# Displacement copper on aluminium: the assumption of a clean bath

A porous immersion layer thickens linearly at first and parabolically later when the escape of dissolved substrate ions sets the pace. The growth law behind this rests on a bath whose bulk contains none of these ions. This tutorial drops that assumption for spongy copper growing on an aluminium film in a chloride solution.

## Premises and growth law

The reaction is

$$2\,\mathrm{Al}+3\,\mathrm{Cu^{2+}}\rightarrow 2\,\mathrm{Al^{3+}}+3\,\mathrm{Cu}$$

The substrate valence is $m=3$ and the deposit valence is $n=2$. All electrons released by aluminium reduce copper ions, and the copper supply does not limit the rate.

The dissolved aluminium has a fixed concentration $c_s$ at the metal surface. It moves by steady diffusion with coefficient $D$, first through pores of length $h$, the layer thickness, and then through a boundary layer of thickness $d$. The effective porosity $p$ is the effective diffusion coefficient of the porous layer, per total area, divided by $D$. It stays constant.

With $c_i$ the concentration at the pore mouths and $c_b$ that in the bulk, the same flux $J$ crosses both regions:

$$J=\frac{pD(c_s-c_i)}{h}=\frac{D(c_i-c_b)}{d}$$

Eliminating $c_i$ gives

$$J=\frac{D(c_s-c_b)}{d+h/p}$$

Charge balance deposits $m/n$ moles of copper per mole of dissolved aluminium. Let $V_N$ be the molar volume of pore-free copper and $s$ the solid volume fraction of the sponge. Then

$$\frac{dh}{dt}=\frac{mV_N}{ns}\,J$$

**The assumption enters here: set $c_b=0$.** Integration from $h=0$ at $t=0$ yields

$$\frac{h^2}{2p}+d\,h=Kt,\qquad K=\frac{mV_N D c_s}{ns}$$

The factor $1/s$ accounts for the pore volume contained in $h$. The thickness $h=pd$ marks equal diffusion resistances of pores and boundary layer.

## Letting the bath fill up

Now let the bath be a well-mixed liquid of fixed volume $L$ per unit of aluminium area, initially free of aluminium ions. All dissolved ions are counted in this bulk; those held in the pores and boundary layer are left out of the balance. A layer of thickness $h$ contains $sh/V_N$ moles of copper per area, so

$$c_b=\frac{n s h}{mV_N L},\qquad \frac{c_b}{c_s}=\frac{h}{H},\qquad H=\frac{mV_N c_s L}{ns}=\frac{KL}{D}$$

The length $H$ is the layer thickness at which the bulk would reach $c_s$ and growth would stop. The rate equation becomes

$$\left(d+\frac{h}{p}\right)\frac{dh}{dt}=K\left(1-\frac{h}{H}\right)$$

Separating variables and integrating gives the full finite-bath law:

$$-H\left(d+\frac{H}{p}\right)\ln\left(1-\frac hH\right)-\frac{Hh}{p}=Kt$$

For the first correction, expand $1/(1-h/H)$ to first order in $1/H$ before integrating:

$$\frac{h^2}{2p}+d\,h+\frac1H\left(\frac{d\,h^2}{2}+\frac{h^3}{3p}\right)=Kt$$

Let $h_0$ be the clean-bath thickness at the same time. Substitute $h=h_0-\delta$ and keep terms of first order in $1/H$. The first two terms change by $-(d+h_0/p)\delta$, which must cancel the new term. Hence

$$\frac{\delta}{h_0}=\frac{h_0}{H}\,\frac{\tfrac12+\tfrac13x}{1+x},\qquad x=\frac{h_0}{pd}$$

The last fraction falls steadily from $1/2$ at $x=0$ towards $1/3$ as $x\to\infty$. The fractional loss to first order therefore lies between $h_0/(3H)$ and $h_0/(2H)$.

## Size in a shallow bath

Consider a liquid volume per area of $L=$ 2 mm. The model uses these assumed parameters:

- $V_N=$ 7 cm³/mol and $s=$ 0.5
- $p=$ 0.2 and $d=$ 20 µm
- $D=$ 5 × 10⁻¹⁰ m²/s and $c_s=$ 1000 mol/m³

They give $H=$ 42 µm and $pd=$ 4 µm. The thickness $h$ below comes from the full finite-bath law.

| Time (s) | Clean bath $h_0$ (µm) | Finite bath $h$ (µm) | First-order loss $\delta/h_0$ (%) | Full loss $1-h/h_0$ (%) |
|---:|---:|---:|---:|---:|
| 2 | 0.940 | 0.930 | 1.05 | 1.04 |
| 10 | 3.62 | 3.49 | 3.62 | 3.56 |
| 50 | 11.0 | 9.98 | 9.92 | 9.55 |

The loss grows with immersion time. In all three rows the first correction slightly overstates the full loss. At 50 s the bulk has reached 23.8 % of $c_s$.

The two losses nearly coincide at short times, then separate as the first correction increasingly overstates the full loss. Both are plotted against immersion time for $L=$ 2 mm, with the other parameters fixed at the values assumed above.

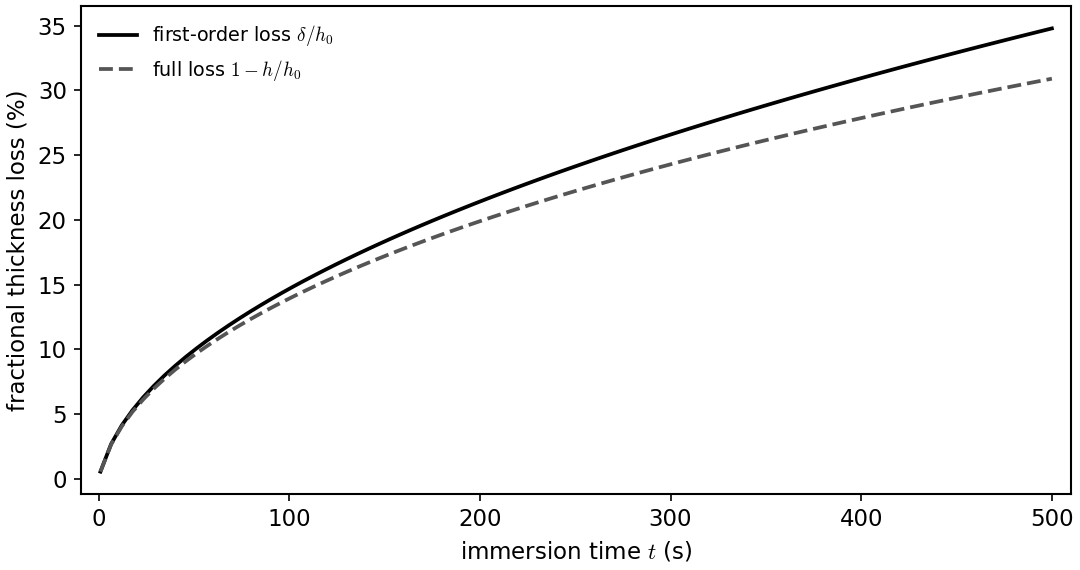

The correction also sizes the bath. Since $h_0$ does not depend on $L$ while $H$ is proportional to it, the first-order loss varies as $1/L$. Holding it to 1 % at 10 s requires $L=$ 7.25 mm in this model.